# How do the best test order and the mean test time respond when one thing changes?

## Question

I test an RF amplifier for gain (G), linearity (L) and noise (N). The tester stops at the first fail. All durations and fail probabilities below, including the changed ones, are assumed values of a model amplifier.

| Test | Duration $t$ (ms) | Fail probability $p$ |
|---|---|---|
| Gain, G | 40 | 0.10 |
| Linearity, L | 120 | 0.12 |
| Noise, N | 250 | 0.20 |

The three outcomes are independent, any order is allowed, and a test takes its full duration whether the amplifier passes or fails. I have read that the mean test time is then smallest when the tests are sorted by decreasing $p/t$.

I would like to foresee what happens to the best order and to the mean time, in sign and size, if I change one thing:

1. The noise test is shortened to 150 ms, with the same fail probability.
2. The fail probability of the linearity test rises to 0.24.
3. The fail probability of the noise test rises to an assumed value of 0.40.
4. Every test that is started needs an extra settling time, assumed to be 100 ms.
5. The tester no longer stops at a fail.
6. Starting from the short noise test of change 1, the faults lose their independence: every amplifier that fails gain also fails noise. The three fail probabilities stay the same, and linearity stays independent of the other two outcomes.

Can this be reasoned out before calculating?

## Answer

Yes. Two things decide changes 1 to 4: how the time responds while the order stays fixed, and whether the change carries one ratio $p/t$ past another. Both follow from the formula for the mean time.

### The sorting rule

Number the tests in the order in which they are run. Test $k$ is started if all earlier tests were passed. Its probability of being reached, $R_k$, and the mean time per amplifier, $T$, are therefore

$$R_k=\prod_{j<k}(1-p_j),\qquad T=\sum_k R_k\,t_k .$$

Now take two neighbouring tests $a$ and $b$, where the first of the pair is reached with probability $R$. Swapping them leaves the tests ahead untouched. The tests behind are also unaffected, because the pair is passed with probability $(1-p_a)(1-p_b)$ in either order. The difference comes from the pair itself:

$$T_{ab}-T_{ba}=R\big[t_a+(1-p_a)t_b-t_b-(1-p_b)t_a\big]=R\,(p_b t_a-p_a t_b).$$

This is negative when $p_a/t_a>p_b/t_b$ and $R>0$. The test with the larger ratio belongs in front.

Any order can be sorted by repeatedly swapping neighbours whose smaller ratio stands in front. No such swap lengthens the mean time, so the sorted order is a minimum. If every $p$ lies strictly between 0 and 1, each of these swaps shortens the time, and an unsorted order cannot be a minimum. Tests with equal ratios may be exchanged freely.

### Three rules of response

**Duration.** At fixed order, lengthening test $i$ by $\delta$ adds $R_i\delta$ to the mean time. A late test is reached less often than an early one, so a millisecond there counts for less.

**Fail probability.** Let $D_i$ be the mean time that an amplifier still spends on later tests after passing test $i$. Then $T$ contains $p_i$ through the term $R_i(1-p_i)D_i$, and

$$\frac{\partial T}{\partial p_i}=-R_iD_i .$$

More fails save the time of the tests behind. For the last test $D_i=0$, so its fail probability has no effect on the mean time.

**Change of order.** Two neighbours trade places where their ratios become equal. There the swap difference $R(p_bt_a-p_at_b)$ is zero. The minimum time therefore has no jump at the crossing, but its slope can change. The total effect is found by adding the pieces on each side of the crossing.

### The starting point

The ratios are 2.50 per second for gain, 1 per second for linearity and 0.800 per second for noise. The best order is G, L, N. The tests are reached with probabilities 1, 0.900 and 0.792, which gives

$$T=t_G+(1-p_G)t_L+(1-p_G)(1-p_L)t_N .$$

The value is 346.0 ms. Linearity and noise have the closer pair of ratios, so this is the pair to watch.

### Change 1: a shorter noise test

**Reasoning.** The mean time must fall. Shortening the noise test also raises its ratio, so it may overtake linearity. Once it has moved forward it is reached more often, and each further millisecond removed saves more than before.

**Calculation.** The ratios of noise and linearity are equal at

$$t_N^{*}=\frac{p_N t_L}{p_L},$$

which is 200.0 ms. The new duration lies below this value, so noise moves ahead of linearity. Its new ratio, 1.33 per second, is still below that of gain. The best order is G, N, L.

The saving has two pieces:

- From 250 ms down to the crossing, each millisecond saves 0.792 ms. This piece is 39.6 ms.
- From the crossing down to 150 ms, each millisecond saves 0.900 ms. This piece is 45.0 ms.

Together the mean time falls by 84.6 ms, to 261.4 ms. With the old order kept, it would be 266.8 ms. Re-sorting thus contributes 5.4 ms of the saving, and the shorter measurement contributes the rest.

### Change 2: more linearity fails

**Reasoning.** Linearity gains in ratio, so it stays ahead of noise. Noise stands behind it, and more amplifiers now leave before reaching that test. The mean time per amplifier falls, although the product has become worse.

**Calculation.** The new ratio of linearity is 2 per second, which is still below that of gain. The order remains G, L, N. With $D_L=t_N$, the rule for fail probabilities gives

$$\Delta T=-(1-p_G)\,\Delta p_L\,t_N .$$

The mean time falls by 27.0 ms, to 319.0 ms.

**What this does to the cost of a good amplifier.** Let $Y=\prod_j(1-p_j)$ be the fraction that passes all tests. For many independent amplifiers with the same probabilities, the tester time divided by the number of passing amplifiers tends to

$$\frac{T}{Y}=\sum_k\frac{t_k}{\prod_{j\ge k}(1-p_j)} .$$

Every fail probability on the right stands in a denominator as $1-p_j$. At fixed order, raising any of them therefore raises $T/Y$. Here it rises from 546.1 ms to 583.0 ms per passing amplifier. The two measures move in opposite directions: a failing amplifier leaves the tester sooner, but its time has to be carried by fewer good ones.

The yield $Y$ does not depend on the order. The order that minimises $T$ therefore minimises $T/Y$ as well.

### Change 3: more noise fails

**Reasoning.** Noise is the last test, and a fail there saves no later test. At first, nothing happens to the mean time. If the probability rises far enough for noise to overtake linearity, noise fails begin to save linearity tests, and the time starts to fall.

**Calculation.** The crossing now lies at

$$p_N^{*}=\frac{p_L t_N}{t_L},$$

which is 0.250. Between 0.20 and this value the effect is zero. Above it the order is G, N, L, and the slope is $-(1-p_G)t_L$. The new ratio of noise, 1.60 per second, does not reach that of gain, so there is no second crossing. Hence

$$\Delta T=-(1-p_G)(p_N'-p_N^{*})\,t_L ,$$

where $p_N'$ is the new probability. The mean time falls by 16.2 ms, to 329.8 ms.

With the old order kept, it would have stayed at 346.0 ms. The whole saving comes from re-sorting. In change 1, by contrast, part of the saving was there without it.

From which fail probability of the noise test does it pay to run noise before linearity? The mean times of the orders G, L, N and G, N, L are plotted against $p_N$, with $t_G$, $t_L$ and $t_N$ fixed at 40 ms, 120 ms and 250 ms, $p_G$ at 0.10 and $p_L$ at 0.12. The line for G, L, N is flat and the one for G, N, L falls, so noise belongs ahead of linearity beyond their crossing at 0.250.

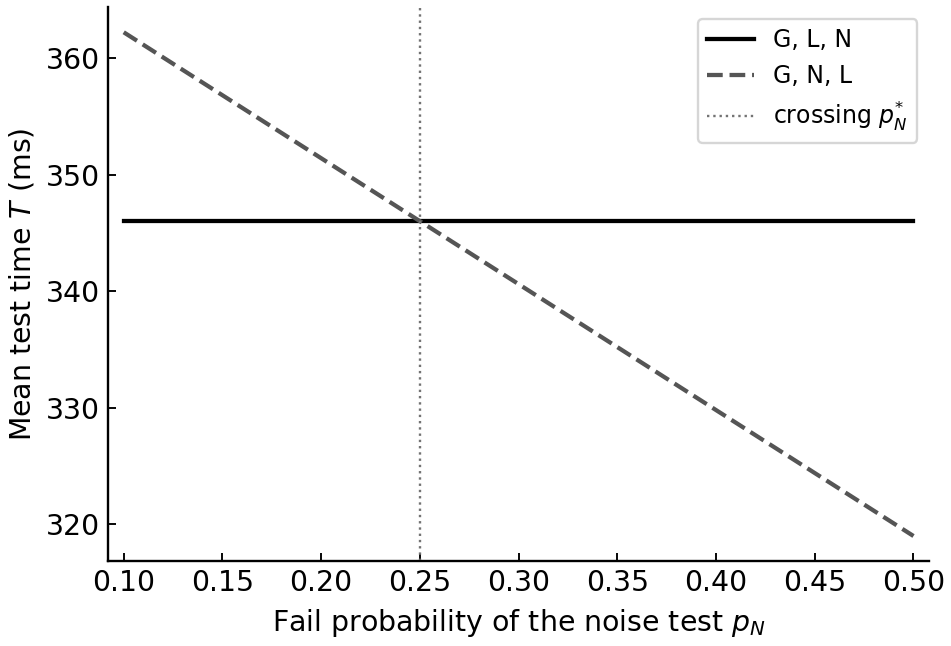

### Change 4: a settling time for every test

**Reasoning.** The mean time must rise. The increase per millisecond of settling time is the mean number of tests started, $\sum_k R_k$, because each started test pays once.

The order may also respond. The ratios become $p_i/(t_i+s)$, where $s$ is the settling time. As $s$ grows, the differences between the durations lose weight, and the ranking tends towards decreasing $p_i$. The noise test is longer than the linearity test, so the settling time lowers its ratio by a smaller factor, and noise gains on linearity. Because noise also fails more often, it overtakes if $s$ grows far enough.

**Calculation.** Equal ratios require $p_L(t_N+s)=p_N(t_L+s)$, and therefore

$$s^{*}=\frac{p_L t_N-p_N t_L}{p_N-p_L},$$

which is 75.0 ms. The added settling time exceeds this, so noise moves ahead of linearity. Gain keeps the largest ratio, and the order becomes G, N, L.

Up to the crossing, an amplifier starts 2.69 tests on average. Beyond it, with noise second, the number is 2.62. The increase is

$$\Delta T=s^{*}\big[1+(1-p_G)+(1-p_G)(1-p_L)\big]+(s-s^{*})\big[1+(1-p_G)+(1-p_G)(1-p_N)\big].$$

This amounts to 267.4 ms and brings the mean time to 613.4 ms. Keeping the old order would cost a further 1.8 ms.

A settling time paid once per amplifier, before the first test, acts differently. It adds the same constant to every order and leaves the ranking unchanged.

### Change 5: no stop at a fail

**Reasoning.** Every test is now reached with probability 1. The mean time must rise, and the order ceases to matter, because the sum of the durations is the same in every order.

**Calculation.** Compared with the starting point, the amplifiers that used to leave early now add

$$\Delta T=p_G\,t_L+\big[1-(1-p_G)(1-p_L)\big]t_N .$$

The first term is 12.0 ms and the second is 52.0 ms. The mean time rises by 64.0 ms, to 410.0 ms. This increase is what stopping at the first fail had saved.

### Change 6: gain fails are also noise fails

The reference is now change 1, with the short noise test and the order G, N, L.

**Reasoning.** The gain test removes amplifiers that the noise test would also have rejected. Among those that pass gain, noise fails are rarer than before. The noise test has become less useful in second place, and it may have to go back behind linearity. In the order G, N, L, more amplifiers now get through the first two tests, so more linearity tests are run and the time rises.

**Calculation.** Without independence, $R_k$ is the probability that all earlier tests were passed, but it need not be a product of separate pass probabilities. The swap argument survives if $p_a$ and $p_b$ are replaced by the fail probabilities among amplifiers that have passed everything ahead of the pair. The probability of passing both tests is still the same in either order.

Behind the gain test, the noise test has the conditional fail probability

$$p_{N|G}=\frac{p_N-p_G}{1-p_G},$$

which is 0.111. Divided by the short duration, this gives 0.741 per second. Linearity is independent of gain and keeps 1 per second. With gain in front, linearity must therefore precede noise.

The two orders that begin with gain take

$$T_{GLN}=t_G+(1-p_G)t_L+(1-p_G)(1-p_L)t_N,$$

$$T_{GNL}=t_G+(1-p_G)t_N+(1-p_N)t_L .$$

In the second formula, an amplifier that passes noise has also passed gain, so the pair is passed with probability $1-p_N$. The values are 266.8 ms and 271.0 ms. Each of the four orders that do not begin with gain takes at least 274.0 ms. The best order is G, L, N.

The minimum thus rises by 5.4 ms compared with change 1. An engineer who keeps sorting by the unconditional ratios stays with G, N, L and sees a rise of 9.6 ms. All three fail probabilities and all three durations are the same as in change 1, yet the best order is different. Independence is therefore a working premise of the sorting rule.

### Summary

| Change | Best order | Mean time (ms) | Effect (ms) |
|---|---|---|---|
| Starting point | G, L, N | 346.0 | |
| 1. Shorter noise test | G, N, L | 261.4 | −84.6 |
| 2. More linearity fails | G, L, N | 319.0 | −27.0 |
| 3. More noise fails | G, N, L | 329.8 | −16.2 |
| 4. Settling time per test | G, N, L | 613.4 | +267.4 |
| 5. No stop at a fail | any | 410.0 | +64.0 |
| 6. Linked faults, compared with change 1 | G, L, N | 266.8 | +5.4 |

To predict a further change of the kinds 1 to 4, first find the crossing value at which two neighbouring ratios become equal. If the change stops short of it, use the slope of the present order. If it goes past, use that slope up to the crossing and the slope of the new order from there to the next crossing, if any, and so on.